# Appendix: Radial breathing and acoustic modes of a nanotube

**Model and conventions.** The tube is an infinitely long, thin, isotropic elastic shell of mid-surface radius $R$ and diameter $d=2R$, free of stress at rest. Its mass per area is $\rho$. The two-dimensional Young modulus $Y>0$ is a force per length, and $\nu$ is the Poisson ratio with $-1<\nu<1$. Displacements are small: $u$ along the axis $z$, $v$ along the azimuth $\theta$, and $w$ radially outward. The angular frequency is $\omega$, the axial wave number is $q=2\pi/\lambda$, and $f=\omega/2\pi$. Spectroscopic wavenumbers are $\omega/(2\pi c)$, with $c$ the speed of light. A branch is called acoustic if $\omega\to0$ as $q\to0$.

## Problem 1. Elastic energy of the sheet

An isotropic sheet with strains $\epsilon_z$, $\epsilon_\theta$ and shear angle $\gamma$ has the energy per area

$$E=\frac C2\left(\epsilon_z^2+\epsilon_\theta^2+2\nu\,\epsilon_z\epsilon_\theta\right)+\frac G2\gamma^2 .$$

Express $C$ and $G$ through $Y$ and $\nu$.

**Solution.** The modulus $Y$ is defined by a pull along one direction with the other direction free of stress. For a pull along $z$ the transverse stress vanishes:

$$\frac{\partial E}{\partial\epsilon_\theta}=C(\epsilon_\theta+\nu\epsilon_z)=0,\qquad \epsilon_\theta=-\nu\epsilon_z .$$

Inserting this strain gives $E=\tfrac12C(1-\nu^2)\epsilon_z^2$. By definition this energy equals $\tfrac12Y\epsilon_z^2$, so

$$C=\frac{Y}{1-\nu^2}.$$

A pure shear $\gamma$ is, in axes turned by 45°, a stretch $\gamma/2$ along one axis and a compression $-\gamma/2$ along the other. In an isotropic sheet both descriptions have the same energy:

$$\frac G2\gamma^2=\frac C2\left(\frac{\gamma^2}{4}+\frac{\gamma^2}{4}-\frac{2\nu\gamma^2}{4}\right)=\frac{C(1-\nu)}{4}\gamma^2 .$$

Hence

$$G=\frac{C(1-\nu)}2=\frac{Y}{2(1+\nu)} .$$

Thus $C$ is the stiffness against a strain whose transverse partner is held at zero, and $Y$ is the stiffness when the transverse strain relaxes.

## Problem 2. The breathing mode at $q=0$

All points of the tube move radially by the same $w(t)$, with $u=v=0$. Find the frequency.

**Solution.** The circumference changes from $2\pi R$ to $2\pi(R+w)$. The hoop strain is therefore $\epsilon_\theta=w/R$, while $\epsilon_z=\gamma=0$. The Lagrangian per area is

$$\mathcal L=\frac\rho2\dot w^2-\frac C2\frac{w^2}{R^2},$$

and its equation of motion is $\rho\ddot w=-Cw/R^2$. The radial breathing mode (RBM) has

$$\omega_{\rm RBM}=\frac1R\sqrt{\frac C\rho}=\frac1R\sqrt{\frac{Y}{\rho(1-\nu^2)}} .$$

The factor $1-\nu^2$ appears because a displacement independent of $z$ has no axial strain: the tube cannot shorten while it widens. If the axial stress vanished instead, Problem 1 with the axes exchanged would put $Y$ in place of $C$.

At fixed $Y$, $\rho$ and $\nu$ the frequency is proportional to $1/d$.

## Problem 3. Normal modes at finite wave number

Find the eigenvalue problem for modes with $n$ waves around the circumference and wave number $q$ along the axis.

**Solution.** A tangential displacement that varies with $\theta$ also stretches the hoop, so the strains of the cylinder are

$$\epsilon_z=\partial_zu,\qquad \epsilon_\theta=\frac{\partial_\theta v+w}{R},\qquad \gamma=\partial_zv+\frac{\partial_\theta u}{R}.$$

Symmetry under rotation and axial translation decouples different $n$ and $q$. The reflections $z\to-z$ and $\theta\to-\theta$ allow the pattern

$$u=U\cos n\theta\,\sin qz,\quad v=V\sin n\theta\,\cos qz,\quad w=W\cos n\theta\,\cos qz .$$

Its strains are

$$\epsilon_z=qU\cos n\theta\cos qz,\qquad \epsilon_\theta=\frac{nV+W}{R}\cos n\theta\cos qz,$$

$$\gamma=-\left(qV+\frac{nU}{R}\right)\sin n\theta\sin qz .$$

For $n\ge1$ and $q>0$, the average of each squared pattern over the circumference and one wavelength is $1/4$, in the kinetic as well as in the elastic energy. This common factor cancels. With

$$k=qR,\qquad g=\frac{1-\nu}2,\qquad \Lambda=\frac{\omega^2}{\omega_{\rm RBM}^2},$$

the equations of motion become $K\,(U,V,W)^T=\Lambda\,(U,V,W)^T$, where

$$K=\begin{pmatrix}k^2+gn^2&\tfrac{1+\nu}2kn&\nu k\\ \tfrac{1+\nu}2kn&n^2+gk^2&n\\ \nu k&n&1\end{pmatrix}.$$

The element $K_{12}$ collects $\nu kn$ from the coupling of the two normal strains and $gkn$ from the shear.

Subtracting multiples of the last row to eliminate $W$ leaves a $2\times2$ block with diagonal elements $(1-\nu^2)k^2+gn^2$ and $gk^2$ and off-diagonal element $gkn$. Its determinant is

$$\det K=g(1-\nu^2)k^4 .$$

It does not depend on $n$.

## Problem 4. Stretch and twist

Find the modes with $n=0$ and their behaviour at small $q$.

**Solution.** For $n=0$ the displacement $v$ decouples from $u$ and $w$. The pattern of Problem 3 has $v=0$ there, so the twist is written separately as $v=V\cos qz$. It carries only the shear $\gamma=\partial_zv$, and $\rho\ddot v=G\,\partial_z^2v$ gives

$$\omega_{\rm twist}=c_Tq,\qquad c_T=\sqrt{\frac G\rho}=\sqrt{\frac{Y}{2\rho(1+\nu)}} .$$

The amplitudes $U$ and $W$ obey

$$\begin{pmatrix}k^2&\nu k\\ \nu k&1\end{pmatrix}\begin{pmatrix}U\\W\end{pmatrix}=\Lambda\begin{pmatrix}U\\W\end{pmatrix},$$

$$\Lambda_\pm=\frac{1+k^2\pm\sqrt{(1+k^2)^2-4(1-\nu^2)k^2}}2 .$$

For small $k$ the expansion is

$$\Lambda_-=(1-\nu^2)k^2+O(k^4),\qquad \Lambda_+=1+\nu^2k^2+O(k^4).$$

The upper branch starts from the breathing mode. The lower branch is the stretch. Since $\omega_{\rm RBM}^2R^2(1-\nu^2)=Y/\rho$,

$$\omega_{\rm stretch}=\sqrt{\frac Y\rho}\;q\qquad(qR\to0).$$

The modulus is $Y$ and not $C$. To leading order the second row gives $W=-\nu kU$, hence $\epsilon_\theta=-\nu\epsilon_z$. This is the stress-free hoop of Problem 1: for $\nu>0$ the tube becomes thinner where it is stretched.

The linear law is an upper bound on the stretch frequency. The largest eigenvalue of a symmetric matrix is at least as large as any diagonal element, so $\Lambda_+\ge1$, and $\Lambda_-=(1-\nu^2)k^2/\Lambda_+\le(1-\nu^2)k^2$.

## Problem 5. The two flexural branches

Show that $n=1$ yields a pair of acoustic branches with $\omega\propto q^2$, and find the first correction.

**Solution.** At $k=0$ and $n=1$ the eigenvalues of $K$ are $0$, $g$ and $2$. The zero belongs to $V=-W$, that is, to $w=W\cos\theta$ and $v=-W\sin\theta$. This is a rigid sideways translation of the tube.

For $k>0$ the characteristic equation is

$$\Lambda^3-T\Lambda^2+S\Lambda-g(1-\nu^2)k^4=0,$$

$$T=2+g+(1+g)k^2,\qquad S=2g\left[1+\left(\tfrac52+\nu\right)k^2\right]+gk^4 .$$

The root that vanishes with $k$ is of order $k^4$. Then $T\Lambda^2$ is of order $k^8$, and through the first correction $\Lambda$ is the constant term divided by $S$:

$$\Lambda=\frac{1-\nu^2}2\,k^4\left[1-\left(\tfrac52+\nu\right)k^2+O(k^4)\right].$$

Taking the square root and restoring units,

$$\omega_{\rm flex}=q^2R\sqrt{\frac{Y}{2\rho}}\left[1-\left(\tfrac54+\tfrac\nu2\right)(qR)^2+O\!\left((qR)^4\right)\right].$$

Turning the pattern by 90° about the axis gives an independent mode of the same frequency, so there are two flexural branches.

The leading term also follows from the theory of a slender beam, in which cross-sections stay plane and the hoop is free of stress. Bending about a diameter has the stiffness

$$B=\int_0^{2\pi}Y(R\cos\theta)^2R\,d\theta=\pi YR^3,$$

and the mass per length is $\mu=2\pi R\rho$. The beam equation $\mu\omega^2=Bq^4$ gives $\omega^2=q^4R^2Y/(2\rho)$, in agreement with the shell.

## Problem 6. Why there are four acoustic branches

The energy used so far contains stretching but no resistance to bending of the wall. Show that it leaves too many soft branches, and that a bending rigidity $D>0$ reduces the number to four.

**Solution.** At $k=0$ and $n\ge1$ the eigenvalues of $K$ are $0$, $gn^2$ and $n^2+1$. Dividing $\det K$ by the product of the two nonzero ones gives the soft root

$$\Lambda\simeq\frac{(1-\nu^2)k^4}{n^2(n^2+1)}\qquad(k\to0).$$

Every $n\ge1$ thus has an acoustic branch. For $n\ge2$ the zero mode at $q=0$ changes the shape of the cross-section without changing the length of any arc, since $nV+W=0$.

Such a change of shape bends the wall. At $q=0$ the normal of the wall turns by the angle $(\partial_\theta w-v)/R$ up to sign. The bending energy per area is taken as $\tfrac D2\kappa^2$, where $\kappa$ is the gradient of this angle along the undeformed arc:

$$\kappa=\frac{\partial_\theta^2w-\partial_\theta v}{R^2}=-\frac{n^2W+nV}{R^2}\cos n\theta .$$

With $\delta=D/(CR^2)$ the matrix for $(V,W)$ at $q=0$ becomes

$$\begin{pmatrix}n^2+\delta n^2&n+\delta n^3\\ n+\delta n^3&1+\delta n^4\end{pmatrix},$$

with determinant $\delta n^2(n^2-1)^2$ and trace $(n^2+1)(1+\delta n^2)$.

For $n\ge2$ the determinant is positive and the branch has a gap. To first order in $\delta$ the gap is the determinant divided by $n^2+1$:

$$\omega_n^2=\frac{D}{\rho R^4}\,\frac{n^2(n^2-1)^2}{n^2+1}.$$

The remaining zero modes at $q=0$ can now be counted.

- For $n=0$, uniform $u$ has zero frequency. It starts the stretch branch.
- For $n=0$, uniform $v$ has zero frequency. It starts the twist branch.
- For $n=1$, the determinant vanishes once for each of the two orientations of the pattern. These translations start the two flexural branches.
- The displacement $u$ with $n\ge1$ has $\Lambda=gn^2>0$ and adds none.

The total is four: three translations and one rotation about the axis. The breathing mode has $n=0$ and $v=0$, so $\kappa=0$, and with this form of the bending energy its frequency is that of Problem 2. The laws of Problems 4 and 5 are those of the stretching energy, with $D$ set to zero at $q>0$.

## Problem 7. A boron nitride nanotube

Apply the results to a model BN nanotube of diameter 1.5 nm. Find the breathing frequency, the acoustic laws, and the frequencies at the wavelength $\lambda=$ 20 nm.

**Solution.** The wall is modelled as a honeycomb sheet rolled up without change of its areal density, with both kinds of atom at the radius $R$. The assumed parameters of the model are a bond length $b=$ 0.145 nm, $Y=$ 270 N/m, $\nu=$ 0.2 and $D=$ 1 eV. All frequencies below are those of this model.

*Areal density.* A hexagon of side $b$ has the area $\tfrac{3\sqrt3}2b^2$. Each of its six corners is shared by three hexagons, so a hexagon holds two atoms, one B and one N. With masses of 10.81 amu and 14.007 amu,

$$\rho=\frac{m_{\rm B}+m_{\rm N}}{\tfrac{3\sqrt3}2\,b^2},$$

which is 7.54 × 10⁻⁷ kg/m².

*Breathing mode.* The stiffness $C=Y/(1-\nu^2)$ is 281 N/m and the radius is 0.75 nm. Problem 2 gives a frequency $f$ of 4.10 THz, or a wavenumber of 137 cm⁻¹. For tubes with the same sheet parameters the wavenumber is 205 cm⁻¹ nm divided by $d$.

*Acoustic laws.* The stretch speed $\sqrt{Y/\rho}$ is 18.9 km/s, and the twist speed $c_T$ is 12.2 km/s. The flexural coefficient $R\sqrt{Y/(2\rho)}$ is 1.00 × 10⁻⁵ m²/s.

*Frequencies at the given wavelength.* Here $qR=$ 0.236. The table compares the leading laws with the eigenvalues of the matrix $K$.

| Branch | Leading law for $\omega$ | $f$ from the law (THz) | $f$ from $K$ (THz) |
|---|---|---|---|
| Stretch | $\sqrt{Y/\rho}\,q$ | 0.946 | 0.945 |
| Twist | $c_Tq$ | 0.611 | 0.611 |
| Flexural (two) | $q^2R\sqrt{Y/(2\rho)}$ | 0.158 | 0.147 |

The eigenvalue puts the flexural frequency 6.6 percent below the leading law. The first correction of Problem 5 predicts 7.5 percent.

*Lowest gapped shape mode.* The parameter $\delta=D/(CR^2)$ is 0.00101. For $n=2$, where the cross-section becomes oval, the gap formula reads

$$\omega_2=\omega_{\rm RBM}\sqrt{\frac{36}5\,\delta},$$

and gives 0.350 THz. The factor $n^2(n^2-1)^2/(n^2+1)$ grows with $n$, so this is the lowest of the gaps from wall bending. It lies below the breathing mode and above the flexural frequency in the table.

The model tube therefore has a breathing mode at 137 cm⁻¹ and four acoustic branches: one stretch and one twist with $\omega\propto q$, and two flexural branches with $\omega\propto q^2$ at small $qR$.

The plot below shows these branches against $qR$ for the tube of diameter 1.5 nm, with $Y=$ 270 N/m, $\nu=$ 0.2 and the stretching energy alone, together with the leading laws for stretch and flexure. The flexural branches soon fall below their quadratic law, while the stretch follows its linear law until it nears the breathing branch and bends away below it.

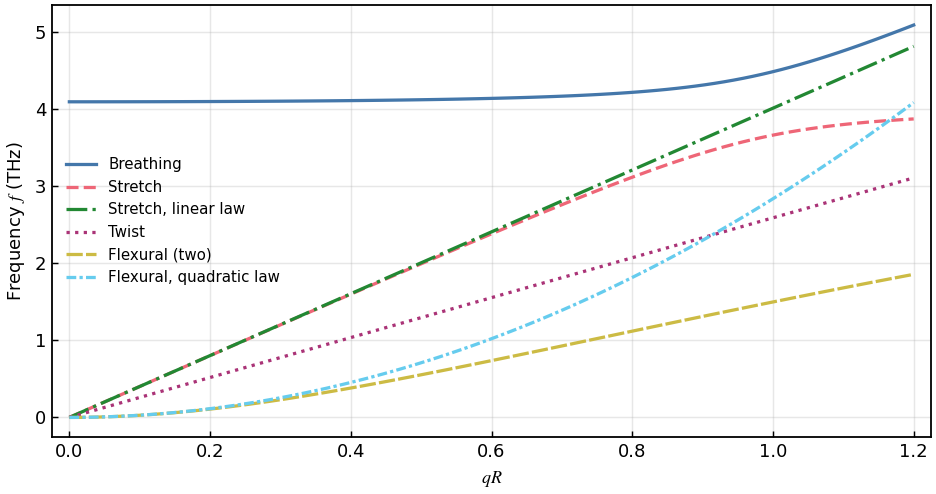

